\section{Phonon viscosity and the Guyer--Krumhansl equation}

The phonons of the model fill $p$ branches in $d\ge 2$ dimensions. All branches have the isotropic dispersion $\omega=vk$ with one speed $v$. Normal collisions conserve energy and quasi-momentum and act with the time $\tau_N$. Resistive collisions conserve energy, relax quasi-momentum and act with the time $\tau_R$. Both times are independent of frequency, and $\tau_N\ll\tau_R$. The occupation $n(\mathbf k,\mathbf x,t)$ obeys the Callaway equation
\begin{equation}
\partial_t n+v\,\mathbf s\cdot\nabla n=-\frac{n-n_N}{\tau_N}-\frac{n-n_R}{\tau_R},\qquad \mathbf s=\mathbf k/k .
\label{callaway}
\end{equation}
Here $n_R$ is the Planck distribution at the local temperature $T$, and $n_N$ is the Planck distribution drifting with velocity $\mathbf u$:
\begin{equation}
n_R=\frac{1}{e^{\hbar vk/k_BT}-1},\qquad
n_N=\frac{1}{e^{\hbar(vk-\mathbf k\cdot\mathbf u)/k_BT}-1}.
\label{planck}
\end{equation}

Conventions: repeated indices are summed, $\langle\cdot\rangle$ is the mean over all directions $\mathbf s$, and $\Omega$ is the area of the unit sphere in $d$ dimensions. Energies exclude the zero-point part, and $C$ is the heat capacity per volume. The state departs little from a uniform equilibrium, so products of $\mathbf u$, of gradients and of temperature deviations are dropped. Coefficients such as $C$ and $\kappa$ are taken at the equilibrium temperature.

\subsection*{Problem 1: thermal energy}

Show that the equilibrium energy density $E$ satisfies $CT=(d+1)E$ when the upper limit of the wavevector integral may be set to infinity. Find $E$ for $d=p=3$.

\textbf{Solution.} Summing $\hbar vk$ over the occupied states gives
\begin{equation}
E=\frac{p\,\Omega}{(2\pi)^d}\int_0^\infty\frac{\hbar v\,k^{d}\,dk}{e^{\hbar vk/k_BT}-1}.
\end{equation}
The substitution $x=\hbar vk/k_BT$ takes a factor $T^{d+1}$ out of the integral. Hence $E\propto T^{d+1}$, and $C=dE/dT=(d+1)E/T$. For $d=p=3$ one has $\Omega=4\pi$, and the remaining integral is $\int_0^\infty x^3/(e^x-1)\,dx=\pi^4/15$. Therefore
\begin{equation}
E=\frac{\pi^2(k_BT)^4}{10\,(\hbar v)^3},\qquad C=\frac{4E}{T}.
\label{energy}
\end{equation}

\subsection*{Problem 2: the drifting distribution}

Let $e(\mathbf s)$ be the energy density per unit solid angle,
\begin{equation}
e(\mathbf s)=\frac{p}{(2\pi)^d}\int_0^\infty \hbar vk\,n\,k^{d-1}dk .
\end{equation}
Express the functions $e_R$ and $e_N$ that belong to $n_R$ and $n_N$ through $E$ and the heat flux $\mathbf q=v\int\mathbf s\,e\,d\Omega$.

\textbf{Solution.} The Planck distribution is isotropic, so $e_R=E/\Omega$. In $n_N$ the exponent is $\hbar vk(1-\mathbf s\cdot\mathbf u/v)/k_BT$. Rescaling $k$ gives
\begin{equation}
e_N=\frac{E}{\Omega}\Bigl(1-\frac{\mathbf s\cdot\mathbf u}{v}\Bigr)^{-(d+1)}
\simeq\frac{E}{\Omega}\Bigl[1+(d+1)\frac{\mathbf s\cdot\mathbf u}{v}\Bigr].
\end{equation}
To first order in $\mathbf u$ the drift leaves the energy density unchanged. Isotropy and $s_is_i=1$ give $\langle s_is_j\rangle=\delta_{ij}/d$, and the heat flux becomes
\begin{equation}
\mathbf q=\frac{d+1}{d}\,E\,\mathbf u .
\label{drift}
\end{equation}
Eliminating $\mathbf u$ leaves
\begin{equation}
e_N=\frac{1}{\Omega}\Bigl[E+\frac{d}{v}\,\mathbf s\cdot\mathbf q\Bigr].
\label{eN}
\end{equation}

\subsection*{Problem 3: balance laws}

Derive the balance laws of energy and heat flux from Eq.~\eqref{callaway}.

\textbf{Solution.} Multiplying Eq.~\eqref{callaway} by the phonon energy and integrating over $k$ gives
\begin{equation}
\partial_te+v\,\mathbf s\cdot\nabla e=-\frac{e-e_N}{\tau_N}-\frac{e-e_R}{\tau_R}.
\label{direction}
\end{equation}
Conservation of energy in both processes requires that $e$, $e_N$ and $e_R$ have the same energy density $E$. The quasi-momentum density is $\int\mathbf s\,e\,d\Omega/v=\mathbf q/v^2$. Its conservation in normal collisions requires that $e$ and $e_N$ have the same $\mathbf q$. The integral of Eq.~\eqref{direction} over directions is therefore
\begin{equation}
\partial_tE+\nabla\cdot\mathbf q=0 .
\label{ebalance}
\end{equation}
Multiplication by $v s_i$ before the integration gives
\begin{equation}
\partial_tq_i+v^2\partial_j\Pi_{ij}=-\frac{q_i}{\tau_R},\qquad
\Pi_{ij}=\int s_is_j\,e\,d\Omega .
\label{qbalance}
\end{equation}
Because a phonon carries quasi-momentum $\hbar k s_i$ with velocity $v s_j$, the tensor $\Pi_{ij}$ is the quasi-momentum flux. Its trace is $\Pi_{ii}=E$, since $s_is_i=1$. We write
\begin{equation}
\Pi_{ij}=\frac{E}{d}\,\delta_{ij}+\pi_{ij},\qquad \pi_{ii}=0 .
\label{split}
\end{equation}
The distribution $e_N$ contributes $E\delta_{ij}/d$ to $\Pi_{ij}$, because its part linear in $\mathbf s$ averages to zero against $s_is_j$. The viscous part $\pi_{ij}$ thus comes from $e-e_N$.

\subsection*{Problem 4: the fourth-order average}

Find $\langle s_is_js_ks_l\rangle$ in $d$ dimensions.

\textbf{Solution.} The average is isotropic and symmetric in all four indices. It therefore has the form $A(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})$. Setting $i=j$ and $k=l$ and summing gives $1$ on the left and $A(d^2+2d)$ on the right. Hence
\begin{equation}
\langle s_is_js_ks_l\rangle=\frac{\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}}{d(d+2)} .
\label{fourth}
\end{equation}
For $d=3$ this gives $\langle s_z^4\rangle=1/5$ and $\langle s_x^2s_z^2\rangle=1/15$.

\subsection*{Problem 5: the first Chapman--Enskog correction}

Let a small number $\epsilon$ bound $\tau_N/\tau_R$ and the relative changes of the fields over the length $v\tau_N$ and the time $\tau_N$. Find $e-e_N$ and $\pi_{ij}$ to first order in $\epsilon$.

\textbf{Solution.} Solving Eq.~\eqref{direction} for the departure from $e_N$ gives
\begin{equation}
e-e_N=-\tau_N\Bigl[\partial_te+v\,\mathbf s\cdot\nabla e+\frac{e-e_R}{\tau_R}\Bigr].
\end{equation}
Each term on the right already carries one factor $\epsilon$, so $e$ may be replaced there by $e_N$. With Eq.~\eqref{eN} the bracket becomes
\begin{equation}
\frac1\Omega\Bigl[\partial_tE+\frac dv\,\mathbf s\cdot\partial_t\mathbf q+v\,\mathbf s\cdot\nabla E
+d\,s_ks_l\,\partial_kq_l+\frac{d}{v\tau_R}\,\mathbf s\cdot\mathbf q\Bigr].
\label{bracket}
\end{equation}
The time derivatives follow from the balance laws at leading order, where $\pi_{ij}=0$:
\begin{equation}
\partial_tE=-\nabla\cdot\mathbf q,\qquad
\partial_t\mathbf q=-\frac{v^2}{d}\nabla E-\frac{\mathbf q}{\tau_R}.
\end{equation}
Insertion cancels every term linear in $\mathbf s$, including those with $\tau_R$. What remains is
\begin{equation}
e-e_N=-\frac{\tau_N}{\Omega}\bigl[d\,s_ks_l\,\partial_kq_l-\nabla\cdot\mathbf q\bigr].
\label{first}
\end{equation}
This correction carries no energy, because $d\langle s_ks_l\rangle\partial_kq_l=\nabla\cdot\mathbf q$. It carries no heat flux, because it is even in $\mathbf s$. Both matching conditions of Problem 3 are met.

Multiplying by $s_is_j$ and integrating with Eq.~\eqref{fourth} gives
\begin{equation}
\pi_{ij}=-\tau_N\Bigl[\frac{\delta_{ij}\nabla\cdot\mathbf q+\partial_iq_j+\partial_jq_i}{d+2}-\frac{\delta_{ij}}{d}\nabla\cdot\mathbf q\Bigr].
\end{equation}
The two terms with $\delta_{ij}$ combine through $1/(d+2)-1/d=-2/[d(d+2)]$, so that
\begin{equation}
\pi_{ij}=-\frac{\tau_N}{d+2}\Bigl[\partial_iq_j+\partial_jq_i-\frac2d\,\delta_{ij}\nabla\cdot\mathbf q\Bigr].
\label{stress}
\end{equation}
The trace vanishes, as Eq.~\eqref{split} demands.

\subsection*{Problem 6: the Guyer--Krumhansl equation}

Close the balance law of the heat flux. Show what happens to the coefficient of $\nabla(\nabla\cdot\mathbf q)$ if $\partial_tE$ is left out of Eq.~\eqref{bracket}.

\textbf{Solution.} The divergence of the stress is
\begin{equation}
\partial_j\pi_{ij}=-\frac{\tau_N}{d+2}\Bigl[\nabla^2q_i+\Bigl(1-\frac2d\Bigr)\partial_i\nabla\cdot\mathbf q\Bigr].
\end{equation}
We insert this in Eq.~\eqref{qbalance}, use $\nabla E=C\nabla T$ and multiply by $\tau_R$. The result is the Guyer--Krumhansl equation
\begin{equation}
\tau_R\,\partial_t\mathbf q+\mathbf q=-\kappa\nabla T
+\ell^2\Bigl[\nabla^2\mathbf q+\Bigl(1-\frac2d\Bigr)\nabla(\nabla\cdot\mathbf q)\Bigr],
\label{GK}
\end{equation}
with
\begin{equation}
\kappa=\frac{Cv^2\tau_R}{d},\qquad \ell^2=\frac{v^2\tau_N\tau_R}{d+2}.
\label{coefficients}
\end{equation}
In three dimensions the coefficient of $\nabla(\nabla\cdot\mathbf q)$ in the bracket is $1/3$. In two dimensions it is zero.

Without $\partial_tE$ the term $-\nabla\cdot\mathbf q$ is missing from Eq.~\eqref{first}. The stress is then $-\tau_N(\delta_{ij}\nabla\cdot\mathbf q+\partial_iq_j+\partial_jq_i)/(d+2)$, and its divergence contains $\nabla^2\mathbf q+2\nabla(\nabla\cdot\mathbf q)$. The coefficient has become 2 in every dimension. This stress has the trace $-\tau_N\nabla\cdot\mathbf q$, which contradicts $\Pi_{ii}=E$ unless $\nabla\cdot\mathbf q=0$. In a steady state Eq.~\eqref{ebalance} gives $\nabla\cdot\mathbf q=0$, and the two forms coincide.

\subsection*{Problem 7: shear viscosity}

Define the shear viscosity $\eta$ of the phonon gas by
\begin{equation}
\pi_{ij}=-\eta\Bigl[\partial_iu_j+\partial_ju_i-\frac2d\,\delta_{ij}\nabla\cdot\mathbf u\Bigr]
\end{equation}
and find it.

\textbf{Solution.} In the linearised theory Eq.~\eqref{drift} gives $\partial_iq_j=(d+1)E\,\partial_iu_j/d$ with the equilibrium value of $E$. Comparison with Eq.~\eqref{stress} and $CT=(d+1)E$ yield
\begin{equation}
\eta=\frac{(d+1)E\,\tau_N}{d(d+2)}=\frac{CT\,\tau_N}{d(d+2)}.
\end{equation}
For $d=3$ this is
\begin{equation}
\eta=\frac{4}{15}\,E\,\tau_N=\frac{1}{15}\,CT\,\tau_N .
\label{eta}
\end{equation}
The stress is traceless, so the model has no bulk viscosity.

\subsection*{Problem 8: a test of the gradient-divergence term}

Take $d=3$ and $1/\tau_R=0$. Let the deviations of $E$ and $q_x$ vary as $\exp(Kx+st)$ with real $K$. Compare the growth rates $s$ of the closed equations with those of the kinetic equation.

\textbf{Solution.} Let $\tilde E$ be the deviation of $E$. Equations~\eqref{ebalance} and~\eqref{GK}, the latter divided by $\tau_R$, give
\begin{equation}
s\tilde E=-Kq_x,\qquad
s\,q_x=-\frac{v^2K}{3}\tilde E+\frac{v^2\tau_N}{5}\Bigl(1+\frac13\Bigr)K^2q_x .
\end{equation}
Eliminating $\tilde E$ leads to
\begin{equation}
s^2-\frac{4}{15}\,v^2\tau_NK^2\,s-\frac{v^2K^2}{3}=0 .
\label{growth}
\end{equation}
The two roots have the sum $\frac{4}{15}v^2\tau_NK^2$. The coefficient 2 in place of $1/3$ would give $\frac35v^2\tau_NK^2$.

For the kinetic equation we expand the deviation of $e$ in $\sqrt{2l+1}\,P_l(s_x)$ with amplitudes $a_l$. Multiplication by $s_x$ becomes a symmetric matrix $M$ with
\begin{equation}
M_{l,l+1}=M_{l+1,l}=\frac{l+1}{\sqrt{(2l+1)(2l+3)}} ,
\end{equation}
and zeros elsewhere. Normal collisions leave $l=0$ and $l=1$ unchanged and damp all higher $l$ at the rate $1/\tau_N$. Thus
\begin{equation}
\tau_Ns\,a=-(v\tau_NK\,M+D)\,a,\qquad D=\mathrm{diag}(0,0,1,1,\dots).
\end{equation}
The two conserved modes belong to the two largest eigenvalues, which go to zero with $K$. For $v\tau_NK=$ 0.01 and $l\le 11$ their sum, divided by $(v\tau_NK)^2$, is 0.267. Equation~\eqref{growth} gives 0.267, and the coefficient 2 would give 0.600. The kinetic equation thus selects $1/3$.

Setting $K=ik$ in Eq.~\eqref{growth} turns the solution into a wave of second sound. For small $v\tau_Nk$ it travels with speed $v/\sqrt3$, and its amplitude decays at the rate $\frac{2}{15}v^2\tau_Nk^2$.

\subsection*{Problem 9: steady heat flow in a slab}

A slab fills $-w/2<y<w/2$ in three dimensions. A uniform temperature gradient $-G$ along $x$ drives a steady flux $q_x(y)$. The heat flux is assumed to vanish at both surfaces. Find the profile and the effective conductivity $\kappa_{\rm eff}$, defined as the mean flux divided by $G$.

\textbf{Solution.} Here $\nabla\cdot\mathbf q=0$, and Eq.~\eqref{GK} reduces to $q_x-\ell^2q_x''=\kappa G$. The solution that vanishes at $y=\pm w/2$ is
\begin{equation}
q_x(y)=\kappa G\Bigl[1-\frac{\cosh(y/\ell)}{\cosh(w/2\ell)}\Bigr].
\label{profile}
\end{equation}
Averaging over the thickness gives
\begin{equation}
\kappa_{\rm eff}=\kappa\Bigl[1-\frac{2\ell}{w}\tanh\frac{w}{2\ell}\Bigr].
\label{slab}
\end{equation}
For $v\tau_N\ll w\ll\ell$ the bracket tends to $w^2/12\ell^2$. With Eqs.~\eqref{coefficients} and~\eqref{eta} this limit reads
\begin{equation}
\kappa_{\rm eff}\to\frac{C^2T\,w^2}{108\,\eta}.
\end{equation}
The time $\tau_R$ has dropped out, and the viscosity sets the flow.

The ratio $\kappa_{\rm eff}/\kappa$ from Eq.~\eqref{slab} is plotted against $w/\ell$, the only parameter on which it depends, for slabs with $w\gg v\tau_N$. It follows the limit $w^2/12\ell^2$ in thin slabs, falls below it as $w$ becomes comparable with $\ell$, and slowly approaches the value without surfaces in thick ones.

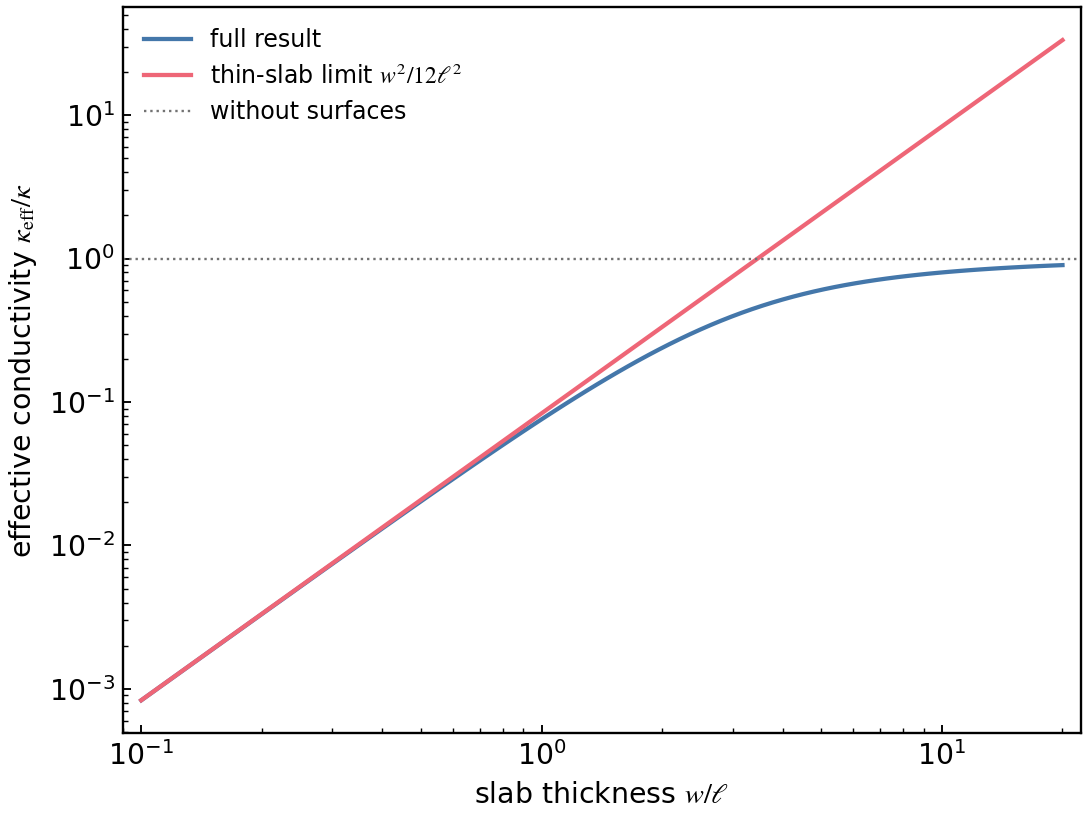

\subsection*{Problem 10: a SrTiO$_3$ slab at 8 K}

Apply the results to a model of SrTiO$_3$ at 8 K. The model has three acoustic branches with an assumed common speed of 5000 m/s and assumed times $\tau_N=$ 5 × 10⁻¹¹ s and $\tau_R=$ 10⁻⁸ s. The slab is 5000 nm thick, and the temperature gradient is 1000 K/m. The surfaces obey the condition of Problem 9. Find $E$, $C$, $\kappa$, $\eta$, $\ell$ and $\kappa_{\rm eff}$, and check the premises.

\textbf{Solution.} \emph{Upper limit of the integral.} The compiled lattice constant is $a=$ 3.905 \AA{} at room temperature (Zhang 2017), and the model takes a cubic cell of this size. One mode per cell and branch gives the Debye wavevector $k_D=(6\pi^2)^{1/3}/a$. The upper limit of the integral in Problem 1 is then $\hbar vk_D/k_BT=$ 47.7. The integral up to this limit agrees with $\pi^4/15$ to better than one part in a million, so Eq.~\eqref{energy} applies.

\emph{Coefficients.} Equation~\eqref{energy} gives $E=$ 1000 J/m$^3$ and $C=$ 501 J/(m$^3$\,K). Equations~\eqref{coefficients} and~\eqref{eta} then give
\begin{itemize}
\item a conductivity $\kappa$ of 41.7 W/(m\,K) without surfaces,
\item a shear viscosity $\eta$ of 1.34 × 10⁻⁸ Pa\,s,
\item a length $\ell$ of 1581 nm.
\end{itemize}

\emph{Small parameters.} The ratio $\tau_N/\tau_R$ is 0.00500. The flux profile varies over the length $\ell$, and $v\tau_N/\ell$ is 0.158. Both are below one fifth.

\emph{Kinetic check of} $\ell$. A steady transverse flux that varies as $\exp(y/\lambda)$ has a directional energy proportional to $s_x$ times a function of $s_y$. In normalised associated Legendre functions of order one, with $l=1,2,\dots$, multiplication by $s_y$ has the elements
\begin{equation}
M'_{l,l+1}=M'_{l+1,l}=\sqrt{\frac{l(l+2)}{(2l+1)(2l+3)}} .
\end{equation}
Let $r=\tau_N/\tau_R$. The component $l=1$ is damped by resistive collisions and the others by both kinds, so
\begin{equation}
\frac{v\tau_N}{\lambda}\,M'a=-D'a,\qquad D'=\mathrm{diag}(r,\,1+r,\,1+r,\dots).
\end{equation}
Hence $\lambda/v\tau_N$ is an eigenvalue of $D'^{-1/2}M'D'^{-1/2}$, whose eigenvalues come in pairs of opposite sign. With twelve components the largest one gives $\lambda=$ 1582 nm, which confirms $\ell$ for the parameters of the model.

\emph{Slab.} Equation~\eqref{slab} gives $\kappa_{\rm eff}/\kappa=$ 0.419 and $\kappa_{\rm eff}=$ 17.5 W/(m\,K). The viscous drag from the surfaces removes more than half of the conductivity of the model. The mean heat flux is 1.75 × 10⁴ W/m$^2$.

\emph{Linearity.} By Eqs.~\eqref{drift} and~\eqref{profile} the drift velocity at mid-plane is 18.9 m/s. This is less than one hundredth of $v$, in line with the expansion in $\mathbf u/v$. The temperature deviations stay small as well if the slab is short against $T/G=$ 8.00 mm.